THIRD-ORDER NULL OF SERIES FEEDBACK IN A BIPOLAR TRANSISTOR
Problems with solutions

Conventions. Signals x, e and y are departures from the operating point. All elements are memoryless, so the feedback acts equally at every frequency, including zero frequency and the harmonics. Feedback is subtractive: e = x − f y. The loop gain is T = a₁f, and temperature is written Θ. The thermal voltage is VT = kΘ/q, with k the Boltzmann constant and q the elementary charge.

PROBLEM 1. Closed-loop coefficients

An element obeys y = a₁e + a₂e² + a₃e³, with a₁ ≠ 0 and e = x − f y.
(a) Find the closed-loop series y = b₁x + b₂x² + b₃x³ + … through third order, for 1 + T ≠ 0.
(b) Find the loop gain at which b₃ vanishes.

Solution.
(a) Insert the series for y into e = x − f y:

e = (1 − f b₁)x − f b₂x² − f b₃x³ − …

Match the powers of x in y = a₁e + a₂e² + a₃e³.

First order: b₁ = a₁(1 − f b₁), hence

b₁ = a₁/(1 + T), and 1 − f b₁ = 1/(1 + T).

Second order: b₂ = −a₁f b₂ + a₂/(1 + T)², hence

b₂ = a₂/(1 + T)³.

Third order: the square e² contributes twice the product of its first-order and second-order parts, so

b₃ = −a₁f b₃ − 2a₂f b₂/(1 + T) + a₃/(1 + T)³.

Move the first term to the left and insert b₂:

(1 + T)b₃ = a₃/(1 + T)³ − 2f a₂²/(1 + T)⁴,

b₃ = [a₃(1 + T) − 2f a₂²]/(1 + T)⁵.

The term in a₂² arises because the second-order output returns to the input and mixes there with the linear signal.

(b) Put f = T/a₁ and set the bracket to zero:

a₁a₃(1 + T) = 2T a₂²,

T = a₁a₃/(2a₂² − a₁a₃), for 2a₂² ≠ a₁a₃ and 1 + T ≠ 0.

For a₁a₃ > 0 this loop gain is positive if 2a₂² > a₁a₃.

PROBLEM 2. The exponential transistor

A transistor has total collector current IS exp(vBE/VT), where IS is constant. Its quiescent collector current is IC. A resistor RE lies between emitter and ground, and an ideal voltage source drives the base. Base current is set to zero. Find the cubic coefficient of the collector signal current i and the value of RE at which it vanishes.

Solution.
Let e be the signal part of vBE. Division by the quiescent current removes IS:

i = IC[exp(e/VT) − 1].

The Taylor series gives

a₁ = IC/VT = gm,
a₂ = IC/(2VT²),
a₃ = IC/(6VT³).

With zero base current the emitter and collector signal currents are equal. Therefore e = x − RE i, so f = RE and T = gm RE. The second term in the bracket of Problem 1 becomes

2f a₂² = 2RE IC²/(4VT⁴) = T IC/(2VT³) = 3T a₃.

The bracket is thus a₃(1 + T − 3T), and

b₃ = IC(1 − 2T)/[6VT³(1 + T)⁵].

The null is at

gm RE = 1/2, or RE = VT/(2IC).

For one tone x = A cos ωt, the identity cos³φ = (3 cos φ + cos 3φ)/4 adds 3b₃A³/4 to the fundamental b₁A. To third order the gain therefore expands with amplitude for 0 ≤ T < 1/2 and compresses for T > 1/2.

PROBLEM 3. A second derivation, and the fifth order

Use w = i/IC and u = x/VT.
(a) Obtain an explicit solution for w(u) with T > 0.
(b) Derive the third and fifth derivatives at u = 0 without using Problem 1.

Solution.
(a) The transistor equation reads 1 + w = exp(u − T w). With s = 1 + w it becomes

s exp(T s) = exp(T + u).

Multiply by T. The Lambert function W, defined by W(p) exp[W(p)] = p on its principal branch, gives

w = W(T exp(T + u))/T − 1.

(b) The logarithm of the equation is ln s + T s = T + u. Differentiation gives

ds/du = s/(1 + z), with z = T s.

Every further derivative follows from one rule. If P is a polynomial in z and P′ its derivative, then

d/du {s P/(1 + z)ᵐ} = s[(P + zP′)(1 + z) − m z P]/(1 + z)ᵐ⁺².

Start from P = 1 and m = 1. Successive use of the rule gives:

second derivative: s/(1 + z)³
third derivative: s(1 − 2z)/(1 + z)⁵
fourth derivative: s(1 − 8z + 6z²)/(1 + z)⁷
fifth derivative: s(1 − 22z + 58z² − 24z³)/(1 + z)⁹

At u = 0, s = 1 and z = T. Define c₃ and c₅ as the coefficients of u³ and u⁵ in w:

c₃ = (1 − 2T)/[6(1 + T)⁵],
c₅ = (1 − 22T + 58T² − 24T³)/[120(1 + T)⁹].

Since b₃ = IC c₃/VT³, the result of Problem 2 is confirmed. At T = 1/2 the numerator polynomial of c₅ equals 3/2, so

c₅ = (2/3)⁸/120.

The null removes the cubic coefficient but leaves a positive fifth-order one.

PROBLEM 4. Two-tone intermodulation

The input is x = A(cos ω₁t + cos ω₂t), with incommensurate frequencies. Find the collector-current component at 2ω₁ − ω₂ through fifth order, and its value at the null.

Solution.
Write α = ω₁t, β′ = ω₂t and a = A/VT. Each factor of u/a is

½(e^{jα} + e^{−jα} + e^{jβ′} + e^{−jβ′}), with j² = −1.

In the cube, e^{j(2α−β′)} arises from two factors e^{jα} and one factor e^{−jβ′}. There are 3 orderings, so its coefficient is 3/8. The complex-conjugate term doubles this to an amplitude of 3/4 for the cosine.

In the fifth power, one extra pair of opposite exponentials is needed:

extra pair in α: 5!/(3! 1! 1!) = 20 orderings
extra pair in β′: 5!/(2! 1! 2!) = 30 orderings

The cosine amplitude is 2 × 50/32 = 25/8. Even powers contain no such component, because the exponents 2 and −1 have an odd sum. Hence

I₃ = IC[(3/4)c₃a³ + (25/8)c₅a⁵].

A negative I₃ denotes a cosine of reversed phase. At T = 1/2,

I₃ = IC(5/192)(2/3)⁸a⁵.

To this order, doubling the input amplitude multiplies the component by 32 at the null. A pure cubic component would be multiplied by 8.

PROBLEM 5. Base current and base resistance

Let the total base current be the total collector current divided by a constant current gain β. A resistance RB, which includes that of the source, lies in series with the base. The bias is adjusted to keep the quiescent collector current at IC. Find the emitter resistor for the null.

Solution.
The signal base current is i/β and the signal emitter current is i(1 + 1/β). The voltage loop gives

x = e + RB i/β + RE(1 + 1/β)i.

This is the feedback relation of Problem 1 with

f = RE(1 + 1/β) + RB/β.

The exponential law between e and i is unchanged, so the null remains at gm f = 1/2. Solving for the emitter resistor,

RE = [VT/(2IC) − RB/β]/(1 + 1/β).

A positive resistor exists if RB/β < VT/(2IC). Both corrections lower the required resistor.

PROBLEM 6. A silicon bipolar stage

A model silicon bipolar stage obeys the exponential law of Problem 2. It runs at IC = 1 mA and Θ = 300 K.
(a) With zero base current, find the null resistor, and the null current for a fitted resistor of 13 Ω.
(b) For the fitted resistor at IC = 1 mA, find the intermodulation current for two tones of 5 mV amplitude each. Compare it with the stage without a resistor at equal first-order output.
(c) Find the null resistor for an assumed current gain β = 100 and an assumed base-path resistance RB = 50 Ω.
(d) How must the bias current vary with temperature to keep a temperature-independent resistor at the null?

Solution.
(a) The thermal voltage is 25.85 mV and gm = 38.7 mA/V. The null resistor is

RE = VT/(2IC) = 12.93 Ω.

For the fitted resistor the null current is

IC = VT/(2RE) = 0.9943 mA.

(b) At the stated bias the fitted resistor gives T = 0.5029, slightly beyond the null. The normalised amplitude is a = 0.193. The two parts of I₃ are

third order: −0.675 nA
fifth order: 0.280 nA
sum: −0.396 nA

The parts have opposite signs and partly cancel. A numerical Fourier analysis of the complete Lambert solution gives −0.400 nA.

Without the resistor, the first-order gain is larger by the factor 1 + T. Equal first-order output therefore needs tones of only 3.33 mV. Setting T = 0 in c₃ and c₅ then gives I₃ = 267 nA. In this model the fitted resistor lowers the magnitude of the intermodulation current by 56.6 dB at equal first-order output.

The intermodulation current I₃ through fifth order is plotted against the emitter resistor RE for zero base current, with IC = 1 mA, Θ = 300 K and a tone amplitude of 5 mV held fixed. It falls steeply through zero close to the null resistor VT/(2IC), marked by the vertical line. Beyond the crossing the component has reversed phase, and its magnitude passes through a broad maximum before it slowly decreases.

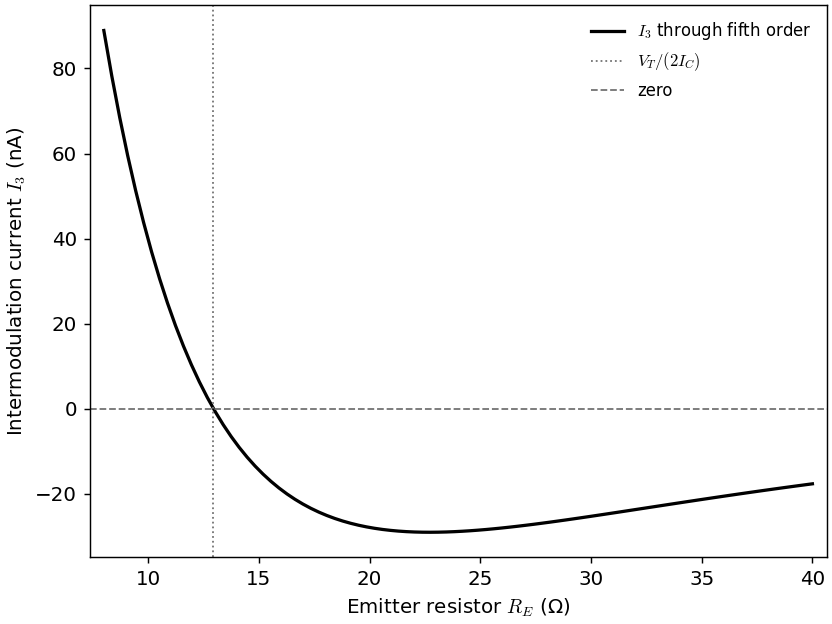

(c) Problem 5 gives

RE = 12.30 Ω.

This value belongs to the model with the assumed β and RB.

(d) For zero base current the condition is IC = kΘ/(2qRE). With RE fixed, the bias current must be proportional to absolute temperature. Then gm = IC/VT stays constant and gm RE stays at 1/2.